THE RESONANT LEVEL: VIRTUAL BOUND STATE, LIFETIME AND OCCUPATION

Model and conventions

A localized orbital d of energy ε_d exchanges electrons with a metal whose one-electron states k have energies ε_k. The Anderson Hamiltonian of this system is

H = ∑_σ ε_d n_σ + U n_↑ n_↓ + ∑_kσ ε_k c†_kσ c_kσ + ∑_kσ (V_k c†_kσ d_σ + V_k* d†_σ c_kσ).

Here d†_σ and c†_kσ create electrons of spin σ in orthonormal states, n_σ = d†_σ d_σ, U is the repulsion between two electrons on the orbital, and V_k is the hopping amplitude. The resonant level model is the case U = 0, which is the premise of all that follows. Energies are measured from the Fermi level of the metal, and the variable ω is an energy. Densities of states and the occupation n_d = ⟨n_σ⟩ are counted per spin. Equilibrium averages are taken at temperature T = 0.

With U = 0 the two spin directions are independent, and we drop the spin index where one of them is meant. Each is described by the same Hermitian one-particle matrix h, with

⟨d|h|d⟩ = ε_d,  ⟨k|h|k⟩ = ε_k,  ⟨k|h|d⟩ = V_k,

and with no elements between different band states. Its normalized eigenstates are |m⟩, with energies E_m. For complex z we define

G(z) = (z − h)⁻¹,  G_d(z) = ⟨d|G(z)|d⟩.

The retarded function is the value at z = ω + i0, reached from the upper half plane. For a continuous band, the continuum limit is taken before z approaches the real axis.

Problem 1. What does the Green's function count?

Define ρ_d(ω) = −(1/π) Im G_d(ω + i0). Express ρ_d through the eigenstates of h, find its total weight, and write n_d as an integral over it.

Solution. Inserting the complete set |m⟩ gives

G_d(z) = ∑_m |⟨d|m⟩|² / (z − E_m).

For real x, the Sokhotski-Plemelj formula gives Im 1/(x + i0) = −π δ(x). Therefore

ρ_d(ω) = ∑_m |⟨d|m⟩|² δ(ω − E_m).  (1)

Each eigenstate appears at its own energy, weighted by its overlap with the orbital.

Predict: can the hopping change the area under ρ_d?

It cannot. The area is ∑_m |⟨d|m⟩|² = ⟨d|d⟩ = 1 for any V_k, so the hopping redistributes a fixed weight.

For the occupation, write d = ∑_m ⟨d|m⟩ γ_m, where γ_m removes an electron from |m⟩. In the ground state the eigenstates with E_m < 0 are filled and those with E_m > 0 are empty, and ⟨γ†_m γ_m′⟩ vanishes for m ≠ m′. The average of d†d is then the sum of |⟨d|m⟩|² over the filled states:

n_d = ∫ ρ_d(ω) dω, taken from −∞ to 0.  (2)

Problem 2. Eliminate the band

Find G_d(z) without diagonalizing h. Apply the result to a band that consists of a single state with the energy ε_d.

Solution. Put G_kd = ⟨k|G|d⟩. The dd element and the kd element of (z − h)G = 1 read

(z − ε_d) G_d − ∑_k V_k* G_kd = 1,
(z − ε_k) G_kd − V_k G_d = 0.

Predict: when G_kd is eliminated, will the phases of the V_k survive in G_d?

The second equation gives G_kd = V_k G_d/(z − ε_k). In the first equation this is multiplied by V_k*, so the phases cancel:

G_d(z) = 1/[z − ε_d − Σ_hyb(z)],  Σ_hyb(z) = ∑_k |V_k|²/(z − ε_k).  (3)

The function Σ_hyb is the hybridization self-energy. No expansion in V_k was made, so (3) holds for any coupling strength.

For a single band state with ε_k = ε_d and |V_k| = V, partial fractions give

G_d(z) = (1/2)/(z − ε_d − V) + (1/2)/(z − ε_d + V).

By (1), the spectrum consists of two sharp lines at ε_d ± V, each of weight 1/2. More generally, a finite matrix h has finitely many eigenvalues, so a smooth ρ_d requires a continuum of band states.

Problem 3. The self-energy of a flat band

Let the band states fill −D < ε < D with a constant density ρ per spin, and let |V_k| = V for all of them. Take the continuum limit with ρV² held fixed. Find Σ_hyb(ω + i0) for |ω| < D, and then its limit for a wide band.

Solution. The sum in (3) becomes an integral over ε from −D to D:

Σ_hyb(z) = ρV² ∫ dε/(z − ε) = ρV² [ln(z + D) − ln(z − D)].

For Im z > 0 the path of z − ε stays in the upper half plane, so both logarithms are on the principal branch.

Predict: which sign does the imaginary part have inside the band, and does it depend on ω?

At z = ω + i0 with |ω| < D, the number z + D lies just above the positive real axis and has phase 0. The number z − D lies just above the negative real axis and has phase π. The bracket thus has the imaginary part −π throughout the band. With the definition

Δ = πρV²  (4)

we obtain

Σ_hyb(ω + i0) = (Δ/π) ln[(D + ω)/(D − ω)] − iΔ.  (5)

The real part is odd in ω, and its expansion starts with 2Δω/(πD). The wide-band limit means D → ∞ at fixed ω, ε_d and Δ. In this limit the logarithm tends to zero, and

Σ_hyb(ω + i0) = −iΔ.  (6)

If the band extends from −D₁ to D₂ instead, the logarithm in (5) becomes ln[(D₁ + ω)/(D₂ − ω)]. When both edges recede at a fixed ratio, the real part tends to the constant (Δ/π) ln(D₁/D₂). By (3) this constant adds to the level energy, and from here on ε_d is understood to include it.

Problem 4. The virtual bound state

Find ρ_d(ω) in the wide-band limit, with Δ > 0. Determine its height, its width and its area.

Solution. Equations (3) and (6) give

G_d(ω + i0) = 1/(ω − ε_d + iΔ).

Multiply numerator and denominator by ω − ε_d − iΔ. The imaginary part is then −Δ/[(ω − ε_d)² + Δ²], and

ρ_d(ω) = (Δ/π)/[(ω − ε_d)² + Δ²].  (7)

This is a Lorentzian centered at ε_d.

Predict: if Δ is doubled, what happens to the height of the peak and to its area?

The height is ρ_d(ε_d) = 1/(πΔ), so it is halved. The density falls to half of its maximum at ω = ε_d ± Δ. Thus Δ is the half width, and the full width at half maximum is 2Δ. For the area, substitute x = (ω − ε_d)/Δ:

ρ_d(ω) dω = (1/π) dx/(1 + x²) = (1/π) d(arctan x).  (8)

As x runs over the real axis, arctan x increases by π, so the area is 1 for any Δ. Between x = −1 and x = 1 it increases by π/2, so half of the weight lies within Δ of the center.

According to (1), a normalizable eigenstate with a finite overlap with |d⟩ would contribute a delta function to ρ_d. The Lorentzian contains none, and it already carries the whole weight found in Problem 1. The orbital has therefore been distributed over the continuum of eigenstates, with its weight concentrated around ε_d. This resonance is called a virtual bound state.

Problem 5. The lifetime

A single electron is placed in |d⟩ at time t = 0. Find the probability P(t) that it is in |d⟩ at t > 0. Then show what P(t) describes when the band contains a Fermi sea.

Solution. The amplitude to remain is a(t) = ⟨d|exp(−iht/ħ)|d⟩. Inserting the eigenstates and using (1) gives

a(t) = ∑_m |⟨d|m⟩|² exp(−iE_m t/ħ) = ∫ ρ_d(ω) exp(−iωt/ħ) dω,

where the integral covers the real axis. For the two sharp lines of Problem 2 this yields P = |a|² = cos²(Vt/ħ), so the electron returns periodically.

Predict: does the electron return when the spectrum is the Lorentzian (7)? If it does not, is the decay time of P equal to ħ/Δ or to ħ/(2Δ)?

The denominator of (7) factorizes as (ω − ε_d − iΔ)(ω − ε_d + iΔ). For t > 0 the exponential decays in the lower half plane, so we close the contour there, in the clockwise sense. It encloses the pole ω = ε_d − iΔ, at which ρ_d has the residue (Δ/π)/(−2iΔ) = i/(2π). The clockwise contour supplies the factor −2πi, and the product of the two is 1. Hence

a(t) = exp(−iε_d t/ħ) exp(−Δt/ħ).  (9)

The amplitude decays in the time ħ/Δ, and its squared modulus decays twice as fast:

P(t) = exp(−t/τ),  τ = ħ/(2Δ).  (10)

The full width and the lifetime thus obey 2Δ·τ = ħ. By (4) the decay rate is 1/τ = (2π/ħ)ρV², which is the expression of Fermi's golden rule, obtained here for any Δ in the wide-band limit.

With a Fermi sea, use the Heisenberg operator. Since H is quadratic, it evolves linearly:

d(t) = a(t) d + ∑_k ⟨d|exp(−iht/ħ)|k⟩ c_k.

Compare two initial states with the same state of the band, one with the orbital filled and one with it empty. In both the orbital has a definite occupation, so the cross terms ⟨d†c_k⟩ vanish. The terms ⟨c†_k c_k′⟩ are the same in both. The two occupations at time t therefore differ by |a(t)|² = exp(−t/τ). So τ is the time in which the orbital loses the memory of its initial occupation, whether ε_d lies above or below the Fermi level.

Problem 6. The occupation at T = 0

Find n_d as a function of ε_d and Δ. Examine the result near the Fermi level and far from it.

Predict: a level with ε_d > 0 is empty when it is uncoupled. Is it still empty at T = 0 when Δ > 0?

Solution. Insert (7) into (2) and use (8). The upper limit ω = 0 corresponds to x = −ε_d/Δ, so

n_d = (1/π)[arctan(−ε_d/Δ) − (−π/2)],

which is

n_d = 1/2 − (1/π) arctan(ε_d/Δ).  (11)

The arctangent takes its values between −π/2 and π/2. Hence 0 < n_d < 1 for every finite ε_d. A level above the Fermi energy is partly filled, because the lower tail of its Lorentzian belongs to filled eigenstates. The number of electrons on the orbital, counting both spins, is 2n_d.

Equation (11) depends on the single ratio ε_d/Δ:

ε_d/Δ = −10:  n_d = 0.968
ε_d/Δ = −3:  n_d = 0.898
ε_d/Δ = −1:  n_d = 3/4
ε_d/Δ = 0:  n_d = 1/2
ε_d/Δ = 1:  n_d = 1/4
ε_d/Δ = 3:  n_d = 0.102
ε_d/Δ = 10:  n_d = 0.032

Since the arctangent is odd, n_d(−ε_d) = 1 − n_d(ε_d). Differentiating (11) gives

∂n_d/∂ε_d = −(Δ/π)/(ε_d² + Δ²) = −ρ_d(0).  (12)

The occupation thus changes fastest at ε_d = 0, where the slope is −1/(πΔ). As Δ → 0 at fixed ε_d ≠ 0, it tends to the step of the uncoupled level.

Predict: far above the Fermi level, does n_d fall off exponentially or as a power of ε_d?

For y > 0 we have arctan(1/y) = π/2 − arctan y. With y = Δ/|ε_d|, equation (11) becomes

n_d = (1/π) arctan y for ε_d > 0,
1 − n_d = (1/π) arctan y for ε_d < 0.  (13)

Integrating 1 − s² < 1/(1 + s²) < 1 from s = 0 to y gives y − y³/3 < arctan y < y. The electron fraction of a high level and the hole fraction of a deep level therefore fall off as the power Δ/(π|ε_d|). They lie below this value by a fraction of it that is less than y²/3.

Problem 7. Does the level carry a local moment?

Let M = n_↑ − n_↓. We say that the orbital carries a local moment if its spin response diverges as T → 0, like that of a free spin. Find ⟨M²⟩. Then find the response of ⟨M⟩ to a Zeeman energy b that acts on the orbital alone and moves its levels to ε_d − b for spin ↑ and ε_d + b for spin ↓.

Predict: at ε_d = 0 the orbital holds one electron on average. Does it then behave as one free spin?

Solution. At U = 0 the ground state is a product of one state for each spin direction, so ⟨n_↑ n_↓⟩ = n_d² at b = 0. The probabilities of finding zero, one and two electrons are

p₀ = (1 − n_d)²,  p₁ = 2n_d(1 − n_d),  p₂ = n_d².  (14)

Because n_σ² = n_σ, we have M² = n_↑ + n_↓ − 2n_↑ n_↓, and so ⟨M²⟩ = p₁. This is at most 1/2, the value at ε_d = 0, where the orbital is empty or doubly occupied half of the time. A free spin has ⟨M²⟩ = 1.

For the response, apply (11) to each spin with its own level energy:

⟨M⟩ = (1/π)[arctan((ε_d + b)/Δ) − arctan((ε_d − b)/Δ)].

The slope at b = 0 is

∂⟨M⟩/∂b = 2ρ_d(0) ≤ 2/(πΔ).  (15)

A free spin in equilibrium at temperature T has ⟨M⟩ = tanh(b/k_BT), whose slope 1/(k_BT) diverges as T → 0. The slope (15) is finite at T = 0. The resonant level thus carries no local moment at any ε_d.

Problem 8. A level between two electrodes

Couple the orbital to a left electrode L and a right electrode R. Both have wide flat bands and the same Fermi level, and there is no direct hopping between them. Find the width of the level. For the single electron of Problem 5, find the probability that it ends up in L.

Predict: do the two electrodes add their widths or their lifetimes?

Solution. The sum over k in (3) splits into a sum over L and a sum over R. Each is evaluated as in Problem 3, so Σ_hyb = −iΔ with

Δ = Δ_L + Δ_R,  Δ_L = πρ_L V_L²,  Δ_R = πρ_R V_R².  (16)

The widths add, and so do the decay rates. Because the Fermi level is common, (2) still holds, and (7), (10) and (11) apply with this total Δ.

The amplitude u_k(t) of the electron in band state k obeys the Schrödinger equation iħ du_k/dt = ε_k u_k + V_k a(t), with u_k(0) = 0. Its solution is

u_k(t) = −(i/ħ) V_k exp(−iε_k t/ħ) ∫ exp(iε_k t′/ħ) a(t′) dt′,

with t′ running from 0 to t. By (9), the integral tends to ħ/[Δ − i(ε_k − ε_d)] as t → ∞, so

|u_k|² → |V_k|²/[(ε_k − ε_d)² + Δ²].

Summing over the states of L replaces |V_k|² by (Δ_L/π) dε under an integral. The result is Δ_L/Δ times the area of the Lorentzian (7). The escape probabilities are therefore

p_L = Δ_L/Δ,  p_R = Δ_R/Δ.  (17)

Problem 9. A defect level in a thin oxide between Au electrodes

A model memory stack consists of a thin oxide between two Au(111) electrodes, at zero bias and T = 0. Treat one defect in the oxide as a single spin-degenerate orbital with U = 0, and treat the electrodes as wide flat bands. The work function of Au(111) is W = 5.33 eV (compiled value, listed by Patra 2017).

The model assumes one vacuum level for the whole stack, with no interface dipoles. The defect level, including the constant shift of Problem 3, lies at an assumed E_b = 5.6 eV below that vacuum level. The assumed couplings are ρ_L V_L² = 20 meV and ρ_R V_R² = 10 meV. All results below belong to this model.

(a) Find the position, width and lifetime of the level, and the escape probabilities.
(b) Find its occupation and its spin response.
(c) Find the rigid upward shifts of the level that bring n_d to 3/4, 1/2 and 1/4 at fixed Δ.
(d) Add 0.2 nm of oxide on each side of the defect, at fixed ε_d. Assume that each hopping amplitude falls with distance l as exp(−κl), with an assumed κ = 5 nm⁻¹. Find the new lifetime and the new hole fraction 1 − n_d.

Solution. (a) The Fermi level lies W below the vacuum level and the defect level lies E_b below it, so

ε_d = W − E_b = −0.270 eV.

Equation (16) gives Δ_L = 62.8 meV and Δ_R = 31.4 meV, so that Δ = 94.2 meV. The virtual bound state is a Lorentzian of full width 2Δ = 188 meV and of height 1/(πΔ) = 3.38 eV⁻¹ per spin. By (10) its lifetime is

τ = ħ/(2Δ) = 3.49 fs.

By (17) the escape probabilities are p_L = 0.667 and p_R = 0.333.

Predict: from ε_d and Δ alone, is n_d above or below 3/4?

(b) The ratio ε_d/Δ = −2.86 lies below −1, so n_d exceeds 3/4. Equation (11) gives

n_d = 0.893 per spin,

or 1.79 electrons on the defect. The uncoupled level would hold two. The difference is the weight of the two Lorentzian tails, one for each spin, above the Fermi level. By (14), the defect is doubly occupied with probability 0.798, singly occupied with probability 0.191 and empty with probability 0.0114.

At the Fermi level, (7) gives ρ_d(0) = 0.367 eV⁻¹ per spin. The spin response (15) is then ∂⟨M⟩/∂b = 0.734 eV⁻¹.

(c) The three occupations require the level to lie at −Δ, 0 and Δ. The shifts are

|ε_d| − Δ = 176 meV for n_d = 3/4,
|ε_d| = 270 meV for n_d = 1/2,
|ε_d| + Δ = 364 meV for n_d = 1/4.

Between the first and the last, the level moves by one full width 2Δ, and the defect loses one electron in total. The lifetime stays the same, since (10) does not contain ε_d.

Predict: in part (d), does the thicker oxide bring the defect closer to double occupation or take it further away?

(d) Each width is proportional to the square of a hopping amplitude. An added distance δl on both sides therefore multiplies Δ by exp(−2κδl) = 0.135. The new half width is Δ′ = 12.8 meV, and the lifetime grows by the factor 7.39 to 25.8 fs.

By (13), the hole fraction per spin falls from 0.107 to 0.01503. The power law of Problem 6 gives Δ′/(π|ε_d|) = 0.01504, which lies above the latter value, as the bound derived there requires. The thicker oxide thus narrows the virtual bound state, lengthens its lifetime, and raises the number of electrons on the model defect from 1.79 to 1.97.

The occupation drops more abruptly at the Fermi level when the oxide is thicker, and it approaches the step of the uncoupled level. The curves show (11) as a function of ε_d at the fixed half widths Δ = 94.2 meV and Δ′ = 12.8 meV, and they cross at ε_d = 0, where n_d = 1/2 for any width. The weaker coupling therefore empties a level above the Fermi energy further and fills one below it further, as for the model defect marked at ε_d = −0.270 eV.

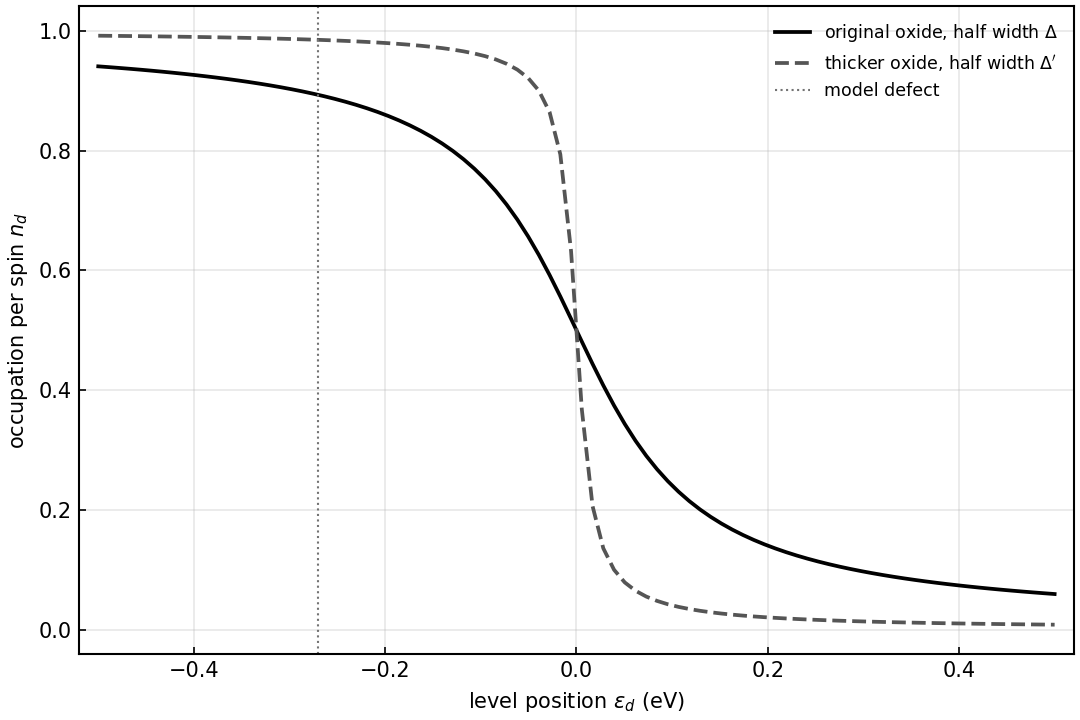

